\section*{Born--Mayer lattice energy and hardness parameter}

\subsection*{1. Premises and conventions}

A crystal of composition AB consists of ions with charges $+ze$ and $-ze$, where $e$ is the elementary charge. Four premises define the model.

\begin{enumerate}
\item The ions are at rest at their lattice sites. The energy is a static lattice energy, without thermal or zero-point motion.
\item Under hydrostatic pressure every distance scales with the nearest-neighbour distance $r$. The volume per formula unit is therefore $v=cr^3$, with a constant $c$ fixed by the structure.
\item The ions interact as point charges. Their Coulomb energy per formula unit is $-A/r$, with
\begin{equation}
A=\frac{Mz^2e^2}{4\pi\varepsilon_0},
\end{equation}
where $M$ is the Madelung constant referred to $r$.
\item Each nearest-neighbour contact adds a repulsive energy $\lambda e^{-r/\rho}$, with $\lambda>0$ and $\rho>0$ independent of $r$. Other contacts add no repulsion.
\end{enumerate}

Each ion has $z_c$ nearest neighbours, all of the opposite kind. Every contact contains one A ion, so there are $z_c$ contacts per formula unit. The energy per formula unit is
\begin{equation}
U(r)=-\frac{A}{r}+z_c\lambda e^{-r/\rho}.
\end{equation}
Its zero is the state of infinitely separated ions at rest. A subscript 0 denotes the value at zero pressure. The lattice energy is $U_0=U(r_0)$, which is negative for a bound crystal. The hardness parameter is the pure number
\begin{equation}
x=\frac{r_0}{\rho}.
\end{equation}

\subsection*{2. Constants of the rock-salt structure}

The cubic cell has edge $a=2r$ and holds four formula units. Hence $v=a^3/4=2r^3$, which gives $c=2$. Each ion has $z_c=6$ nearest neighbours.

For the Madelung constant, put the reference ion at the origin and measure distances in units of $r$. The ion at integer coordinates $(i,j,k)$ has relative sign $(-1)^{i+j+k}$. The lattice sum is ordered by growing cubes:
\begin{equation}
M=\lim_{N\to\infty}M_N,\qquad
M_N=-\sum_{\substack{|i|,|j|,|k|\le N\\(i,j,k)\neq(0,0,0)}}
\frac{(-1)^{i+j+k}}{\sqrt{i^2+j^2+k^2}}.
\end{equation}
The energy of one ion in the field of the others is then $-A/r$, for either kind of ion. A formula unit has two ions, and the factor $\tfrac12$ against double counting leaves $-A/r$ per formula unit, as premise 3 requires.

To evaluate the limit, use the Gaussian integral
\begin{equation}
\frac{1}{\sqrt m}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-ms^2}\,ds,\qquad m>0.
\end{equation}
With $m=i^2+j^2+k^2$ the triple sum factorises. Removing the term at the origin gives
\begin{equation}
M_N=\frac{2}{\sqrt\pi}\int_0^\infty\left[1-\theta_N(s)^3\right]ds,\qquad
\theta_N(s)=1+2\sum_{n=1}^{N}(-1)^ne^{-n^2s^2}.
\end{equation}
For $s>0$ the sum alternates in sign and its terms decrease in magnitude, so
\begin{equation}
1-2e^{-s^2}\le\theta_N(s)\le1.
\end{equation}
Put $y=2e^{-s^2}$, which lies between 0 and 2. Then
\begin{equation}
0\le1-\theta_N^3\le1-(1-y)^3=3y-y^2(3-y)\le3y=6e^{-s^2}.
\end{equation}
The bound is integrable and independent of $N$. By the dominated convergence theorem the limit may be taken under the integral:
\begin{equation}
M=\frac{2}{\sqrt\pi}\int_0^\infty\left[1-\theta(s)^3\right]ds,\qquad
\theta(s)=\lim_{N\to\infty}\theta_N(s).
\end{equation}
For small $s$, Poisson's summation formula supplies a rapidly converging form of the same function:
\begin{equation}
\theta(s)=\frac{2\sqrt\pi}{s}\sum_{k=0}^{\infty}
\exp\left[-\frac{\pi^2(2k+1)^2}{4s^2}\right].
\end{equation}
Use this form for $s<1$ and the alternating series for $s>1$. The integral gives $M=$ 1.74756.

\subsection*{3. Bulk modulus in terms of $r$}

At zero temperature the pressure is $P=-dU/dv$ and the bulk modulus is $B=-v\,dP/dv$. From $v=cr^3$ follow
\begin{equation}
\frac{d}{dv}=\frac{1}{3cr^2}\frac{d}{dr},\qquad
v\frac{d}{dv}=\frac r3\frac{d}{dr}.
\end{equation}
With primes on $U$ denoting derivatives with respect to $r$,
\begin{equation}
P=-\frac{U'}{3cr^2},\qquad
B=-\frac r3\frac{dP}{dr}=\frac{1}{9c}\left(\frac{U''}{r}-\frac{2U'}{r^2}\right).
\end{equation}
Zero pressure means $U'(r_0)=0$. Therefore
\begin{equation}
B_0=\frac{U''(r_0)}{9cr_0}.
\end{equation}
This relation holds for any $U(r)$ under premise 2.

\subsection*{4. Equilibrium and lattice energy}

The first derivative of the energy is
\begin{equation}
U'(r)=\frac{A}{r^2}-\frac{z_c\lambda}{\rho}e^{-r/\rho}.
\end{equation}
Setting it to zero at $r_0$ fixes the repulsive energy at equilibrium:
\begin{equation}
z_c\lambda e^{-r_0/\rho}=\frac{A\rho}{r_0^2}.
\end{equation}
Solved for the prefactor, this is
\begin{equation}
\lambda=\frac{A\rho}{z_cr_0^2}\,e^{r_0/\rho}.
\end{equation}
Inserting the repulsive energy into $U(r_0)$ gives
\begin{equation}
U_0=-\frac{A}{r_0}+\frac{A\rho}{r_0^2}
=-\frac{Mz^2e^2}{4\pi\varepsilon_0r_0}\left(1-\frac{\rho}{r_0}\right).
\end{equation}
The repulsion thus cancels the fraction $\rho/r_0=1/x$ of the Coulomb energy.

\subsection*{5. Hardness parameter}

The second derivative is
\begin{equation}
U''(r)=-\frac{2A}{r^3}+\frac{z_c\lambda}{\rho^2}e^{-r/\rho}.
\end{equation}
At $r_0$ the equilibrium condition turns the last term into $A/(\rho r_0^2)$:
\begin{equation}
U''(r_0)=\frac{A}{r_0^3}\left(\frac{r_0}{\rho}-2\right).
\end{equation}
Division by $9cr_0$ yields
\begin{equation}
B_0=\frac{A}{9cr_0^4}\left(\frac{r_0}{\rho}-2\right).
\end{equation}
Solving for the hardness parameter gives
\begin{equation}
\frac{r_0}{\rho}=2+\frac{9cr_0^4B_0}{A}
=2+9cr_0^4B_0\,\frac{4\pi\varepsilon_0}{Mz^2e^2}.
\end{equation}
Given $r_0$ and $B_0>0$, this equation determines $\rho$. The equilibrium condition then determines $\lambda$, and $U_0$ follows without a further parameter.

\subsection*{6. Which stationary point is stable}

Write $\xi=r/\rho$ and $h(\xi)=\xi^2e^{-\xi}$. The first derivative becomes
\begin{equation}
U'=\frac{A}{r^2}\left[1-\frac{h(\xi)}{h_*}\right],\qquad
h_*=\frac{A}{z_c\lambda\rho}.
\end{equation}
Since $h'(\xi)=\xi(2-\xi)e^{-\xi}$, the function $h$ rises from zero up to $\xi=2$ and falls towards zero beyond it. Its maximum is $4e^{-2}$. For $h_*<4e^{-2}$ there are two stationary points, one on each side of $\xi=2$.

Between them $h>h_*$, so $U'<0$. Outside them $h<h_*$, so $U'>0$. The outer point is a minimum and the inner point is a maximum. A positive $B_0$ gives $x>2$, so the parameters found in Section 5 place the crystal at the minimum.

As $r\to0$ the repulsion stays finite while $-A/r$ diverges, so $U\to-\infty$. The minimum is therefore local. It is the lowest energy for all $r$ from the inner stationary point outward, and the model is used on that range.

\subsection*{7. Matching to an inverse-power repulsion}

Replace the exponential by $b/r^n$ per formula unit, with $b>0$ and $n>1$:
\begin{equation}
U_p(r)=-\frac{A}{r}+\frac{b}{r^n}.
\end{equation}
Equilibrium at the same $r_0$ requires
\begin{equation}
\frac{A}{r_0^2}=\frac{nb}{r_0^{n+1}},\qquad\text{so}\qquad
\frac{b}{r_0^n}=\frac{A}{nr_0}.
\end{equation}
The lattice energy and the second derivative are then
\begin{equation}
U_{p,0}=-\frac{A}{r_0}\left(1-\frac1n\right),\qquad
U_p''(r_0)=-\frac{2A}{r_0^3}+\frac{n(n+1)b}{r_0^{n+2}}=\frac{(n-1)A}{r_0^3}.
\end{equation}
Both models have the same $B_0$ if their second derivatives at $r_0$ agree. This means $r_0/\rho-2=n-1$, or
\begin{equation}
\frac{r_0}{\rho}=n+1.
\end{equation}
The matched models still differ in energy:
\begin{equation}
U_{p,0}-U_0=\frac{A}{r_0}\left(\frac1n-\frac1{n+1}\right)=\frac{A}{r_0\,n(n+1)}.
\end{equation}
The difference is positive, so the exponential repulsion gives the deeper lattice energy.

\subsection*{8. Pressure derivative of the bulk modulus}

The matched models share $r_0$, $U'(r_0)$ and $U''(r_0)$. Their third derivatives separate them, and these enter through $B_0'=dB/dP$ at zero pressure. Differentiating the expressions of Section 3 and then setting $U'(r_0)=0$ gives
\begin{equation}
\left.\frac{dB}{dr}\right|_{r_0}=\frac{1}{9c}\left(\frac{U'''}{r_0}-\frac{3U''}{r_0^2}\right),\qquad
\left.\frac{dP}{dr}\right|_{r_0}=-\frac{U''}{3cr_0^2}.
\end{equation}
Their quotient is
\begin{equation}
B_0'=1-\frac{r_0U'''(r_0)}{3U''(r_0)}.
\end{equation}
For the exponential repulsion the equilibrium condition gives
\begin{equation}
U'''(r_0)=\frac{6A}{r_0^4}-\frac{A}{\rho^2r_0^2}=\frac{A}{r_0^4}(6-x^2),\qquad
B_0'=1+\frac{x^2-6}{3(x-2)}.
\end{equation}
For the inverse power,
\begin{equation}
U_p'''(r_0)=\frac{A}{r_0^4}\left[6-(n+1)(n+2)\right]
=-\frac{A}{r_0^4}(n-1)(n+4),\qquad
B_{p,0}'=\frac{n+7}{3}.
\end{equation}
Inserting $x=n+1$ and subtracting,
\begin{equation}
B_{p,0}'-B_0'=\frac{n+1}{3(n-1)}>0.
\end{equation}
At equal $r_0$ and $B_0$, the bulk modulus of the inverse-power model therefore starts to rise faster with pressure.

\subsection*{9. Sensitivity of the lattice energy to $B_0$}

Hold $r_0$ and $A$ fixed. From $x-2\propto B_0$ follows $dx/d\ln B_0=x-2$. With $|U_0|=(A/r_0)(1-1/x)$,
\begin{equation}
\frac{d\ln|U_0|}{d\ln B_0}
=\frac{1/x^2}{1-1/x}\,(x-2)=\frac{x-2}{x(x-1)}.
\end{equation}
This factor converts a small relative change of $B_0$ into the relative change of $|U_0|$, to first order.

\subsection*{10. Illustration: potassium iodide}

KI has the rock-salt structure. The model takes it as K$^+$ and I$^-$ ions, so $z=1$, $c=2$ and $z_c=6$. Two compiled values enter: the lattice constant $a=$ 7.07 \AA{} at 300 K (listed by Wikipedia) and the bulk modulus $B_0=$ 12.2 GPa (Toher 2017). They are taken as the zero-pressure values of the static model.

The nearest-neighbour distance is $r_0=a/2=$ 3.535 \AA. The Coulomb energy per formula unit has magnitude $A/r_0=$ 7.12 eV, and the pressure scale is $A/r_0^4=$ 25.8 GPa. With $9c=18$,
\begin{equation}
x=2+\frac{18B_0}{A/r_0^4}.
\end{equation}
This gives $x=$ 10.5 and $\rho=r_0/x=$ 0.336 \AA. The equilibrium condition gives $\lambda=$ 4120 eV. At $r_0$ the repulsive energy per contact is $\lambda e^{-x}=$ 0.113 eV.

The lattice energy of the model is $U_0=$ −6.44 eV per formula unit, or −621 kJ/mol. The matched inverse power has $n=x-1=$ 9.51. The two models compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Exponential & Inverse power\\
\hline
Lattice energy (eV per formula unit) & −6.44 & −6.37\\
$B_0$ (GPa) & 12.2 & 12.2\\
$dB/dP$ at zero pressure & 5.09 & 5.50\\
\hline
\end{tabular}
\end{center}

The energy difference is 71.3 meV per formula unit. The sensitivity factor of Section 9 is 0.085. A relative change of $B_0$ at fixed $r_0$ thus changes the model's lattice energy by less than a tenth of that relative amount, to first order.

The inverse-power energy lies above the exponential one over the whole plotted range, although both curves have their minimum at the same $r_0$. Plotted are $U(r)$ and $U_p(r)$ for KI, with the parameters of each model held at the values fixed by $r_0=$ 3.535 \AA{} and $B_0=$ 12.2 GPa.

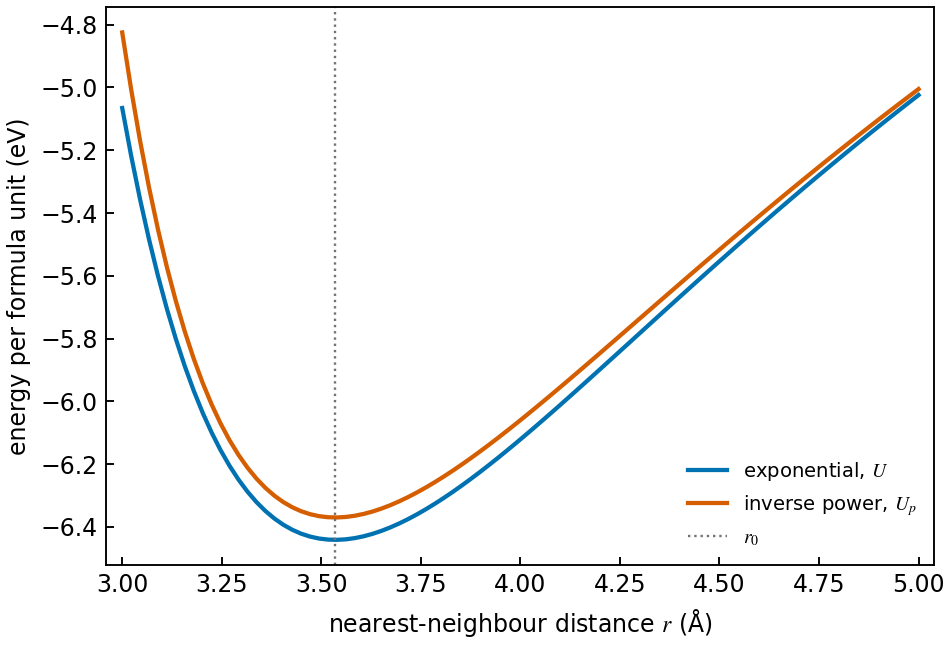

